NETD of a platinum silicide Schottky-barrier array

PROBLEM

A staring imager with a PtSi Schottky-barrier array views a large, distant blackbody scene. Each pixel collects charge in a well, is read out when the well is full, and starts again. Find the noise-equivalent temperature difference (NETD): the change in scene temperature that changes the collected signal by one rms noise of a single readout.

Given conditions:
• scene temperature T = 300 K
• array temperature Td = 77 K
• spectral band from λ₁ = 3 µm to λ₂ = 5 µm, set by a cold filter
• quantum efficiency η = 1 percent, taken as the same at every wavelength in the band
• f-number F = 2 (focal length divided by aperture diameter)

Assumed parameters of the model array and lens:
• lens transmission τ = 0.8
• square active area of side 20 µm
• full well Nw = 5 × 10⁵ elementary charges, called electrons below
• effective barrier φ = 0.22 eV, for light and for heat alike
• effective Richardson constant A** = 32 A/(cm² K²)

Premises: the lens is aplanatic and works in air. The path to the scene is transparent. All photons that reach the pixel come from the scene through the lens. Photoelectrons and dark electrons arrive independently with Poisson statistics, and there is no other noise. The dark current is the saturated thermionic emission current of the barrier.

Questions:
(a) By what fraction does the photon signal change per kelvin?
(b) How large are the photocurrent and dark current densities?
(c) How long does the well take to fill, and what is the NETD?
(d) What becomes of both if the array warms to 100 K?
(e) What specific detectivity D* describes the array at 77 K, and does it lead to the same NETD?

SOLUTION

Step 1. From noise to temperature

Let a full well contain Np photoelectrons and Nd dark electrons, so that Nw = Np + Nd.

▸ Pause and predict: which of the three numbers sets the noise, and which sets the signal?

The variances of independent Poisson counts add, so the noise is √(Np + Nd) = √Nw. The scene acts on Np alone. Define the contrast C = d ln Φ/dT, where Φ is the photon flux on the pixel. A small change ΔT at fixed integration time then changes the count by C Np ΔT. Setting this equal to the noise gives

NETD = √Nw / (C Np).

The two counts share one area and one integration time, so Nd/Np = Jdark/Jphoto = r and Np = Nw/(1 + r). Therefore

NETD = (1 + r) / (C √Nw).

C has the unit 1/K and the rest is a pure number, so the result is in kelvin. Two quantities are missing: C and r.

Step 2. The contrast

With x = hc/(λkT), a blackbody emits the spectral photon exitance 2πc/[λ⁴(eˣ − 1)].

▸ Pause and predict: at one fixed wavelength, what is the logarithmic derivative with respect to T?

Only the factor 1/(eˣ − 1) depends on T, which gives

C(λ) = hc/(λkT²) × 1/(1 − e⁻ˣ).

When e⁻ˣ is dropped beside 1, this becomes hc/(λkT²). The band edges are

x₁ = hc/(λ₁kT) = 16.0
x₂ = hc/(λ₂kT) = 9.59

The largest e⁻ˣ in the band is e^(−x₂) = 6.8 × 10⁻⁵, and we drop it beside 1 from here on.

For the whole band, change the variable from λ to x. The in-band photon exitance is

Q = K ∫ x² e⁻ˣ dx, from x₂ to x₁, with K = 2πc (kT/hc)³.

At fixed wavelength, differentiating with respect to T multiplies the integrand by x/T:

dQ/dT = (K/T) ∫ x³ e⁻ˣ dx, between the same limits.

Integration by parts gives

∫ x² e⁻ˣ dx = −(x² + 2x + 2) e⁻ˣ
∫ x³ e⁻ˣ dx = −(x³ + 3x² + 6x + 6) e⁻ˣ

Call the definite integrals G₂ and G₃. Their values are G₂ = 0.00770 and G₃ = 0.0829. Hence

C = G₃/(T G₂) = 0.0829 / (300 K × 0.00770) = 0.0359 per kelvin.

This answers (a): the signal changes by 3.59 percent per kelvin. The single-wavelength formula hc/(λkT²) gives the same value at λ = 4.45 µm, which lies inside the band.

Step 3. The photocurrent

First find the photon exitance of the scene:

K = 1.71 × 10¹⁸ photons/(cm² s)
Q = K G₂ = 1.31 × 10¹⁶ photons/(cm² s)

▸ Pause and predict: how does the f-number reduce this flux at the focal plane?

The scene has photon radiance Q/π. The pixel sees it in a cone of half-angle θ, and for a distant scene an aplanatic lens has sin θ = 1/(2F). Weighting the solid angle by the cosine of incidence gives π sin²θ, so the photon irradiance is

E = τ (Q/π) π sin²θ = τQ/(4F²) = 6.57 × 10¹⁴ photons/(cm² s).

A fraction η of these photons yields collected charges q:

Jphoto = qηE = 1.05 × 10⁻⁶ A/cm².

The barrier permits this response throughout the band. The least energetic photon, at λ₂, carries hc/λ₂ = 0.248 eV, which exceeds φ = 0.22 eV.

Step 4. The dark current

Thermionic emission gives

Jdark = A** Td² exp(−φ/kTd).

At 77 K the exponent is −φ/kTd = −33.2, and

Jdark = 32 A/(cm² K²) × (77 K)² × exp(−33.2) = 7.56 × 10⁻¹⁰ A/cm².

This completes (b). The ratio is r = Jdark/Jphoto = 7.19 × 10⁻⁴, less than one thousandth.

Step 5. Fill time and NETD

The active area is A = (20 µm)² = 4.00 × 10⁻⁶ cm². Charge balance, Nw q = (Jphoto + Jdark) A t, gives

t = Nw q / [A (Jphoto + Jdark)] = 19.0 ms.

▸ Pause and predict: the array misses 99 of every 100 photons. Will that number appear directly in the NETD of a full well?

Insert the values:

NETD = (1 + r)/(C √Nw) = (1 + 7.19 × 10⁻⁴) / (0.0359 K⁻¹ × 707) = 0.0394 K.

This answers (c). At a fixed full well, η enters through r alone. Suppose η were ten times larger, with everything else unchanged. The fill time would drop to 1.90 ms, while the NETD would fall by less than one thousandth of its value. In this model, the low quantum efficiency is paid for in integration time.

Step 6. A warmer array

Let the array warm to 100 K, and let the pixel still be read when it holds Nw electrons.

▸ Pause and predict: the well fills faster and the noise √Nw is the same. Does the NETD improve, stay put or get worse?

The dark current density becomes

Jdark = 2.62 × 10⁻⁶ A/cm²,

so r = 2.48, and dark electrons now outnumber photoelectrons. The fill time is 5.46 ms, and

NETD = (1 + 2.48) / (0.0359 K⁻¹ × 707) = 0.137 K.

This answers (d). The NETD gets worse: the noise is unchanged, but fewer of the stored electrons carry the signal. The well fills sooner because it fills with dark charge.

The plot below shows the NETD against array temperature for quantum efficiencies of 1 percent and 10 percent, with the full well fixed at 5 × 10⁵ electrons, the scene at 300 K and all other parameters as in the problem. At 77 K the two curves almost coincide. On warming both rise, but the curve for the lower quantum efficiency turns upward at a lower temperature, because its smaller photocurrent is sooner matched by the dark current.

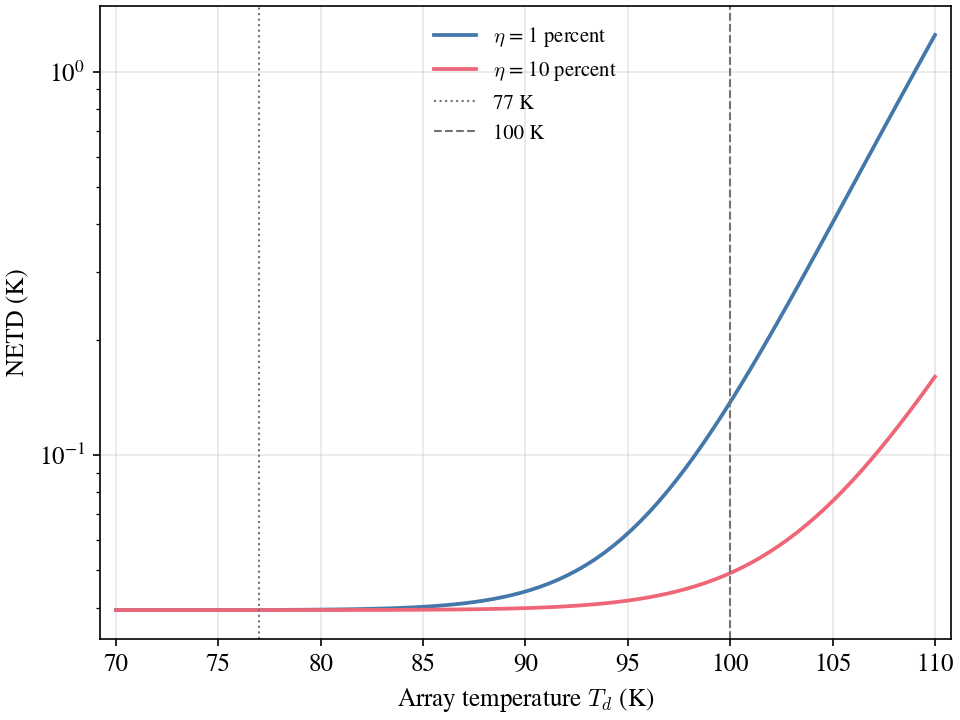

Step 7. The same result through D*

Return to 77 K. The specific detectivity is D* = √(A Δf)/NEP, where Δf is the noise bandwidth and NEP is the optical power that gives a current equal to the rms noise current.

▸ Pause and predict: which bandwidth belongs to an integration time t?

A mean current I delivers N = It/q electrons. The measured average current therefore has variance (q/t)² N = qI/t. Shot noise in a bandwidth Δf has variance 2qI Δf. Equating the two gives

Δf = 1/(2t) = 26.3 Hz.

The responsivity is ηqλ/(hc), in A/W, and the noise current is √[2q(Jphoto + Jdark) A Δf]. Hence

D*(λ) = ηqλ / {hc √[2q(Jphoto + Jdark)]}.

Now let M be the in-band radiant exitance, in W/cm². A scene change ΔT changes the power on the pixel by τA (dM/dT) ΔT/(4F²). Setting this equal to NEP = √(A Δf)/D* gives

NETD = 4F² √Δf / [τ √A D* (dM/dT)].

▸ Pause and predict: D* grows in proportion to λ. Which value belongs in this formula?

Each wavelength contributes to the signal-to-noise ratio in proportion to D*(λ) times its share of dM/dT. The required D* is thus the average weighted by that share. Because D* is proportional to λ, it equals D* at the weighted mean wavelength λm. A photon carries energy hc/λ, so weighting the energy change by λ/(hc) counts photons. This yields

λm = hc (dQ/dT)/(dM/dT).

A photon at x has energy xkT, which adds one more power of x to the integral:

dM/dT = Kk ∫ x⁴ e⁻ˣ dx, from x₂ to x₁,
∫ x⁴ e⁻ˣ dx = −(x⁴ + 4x³ + 12x² + 24x + 24) e⁻ˣ.

The values are

dM/dT = 2.13 × 10⁻⁵ W/(cm² K)
λm = 4.41 µm
D*(λm) = 6.12 × 10¹⁰ cm √Hz/W

Check the units before the numbers: √Hz / [cm × (cm √Hz/W) × W/(cm² K)] = K. Inserting the values gives

NETD = 0.0394 K,

in agreement with Step 5. This answers (e).

RESULTS

(a) C = 0.0359 K⁻¹
(b) Jphoto = 1.05 × 10⁻⁶ A/cm² and Jdark = 7.56 × 10⁻¹⁰ A/cm²
(c) t = 19.0 ms and NETD = 0.0394 K
(d) at 100 K: t = 5.46 ms and NETD = 0.137 K
(e) D* = 6.12 × 10¹⁰ cm √Hz/W at λm, with the same NETD as in (c)

These values belong to the model array with the assumed parameters listed in the problem.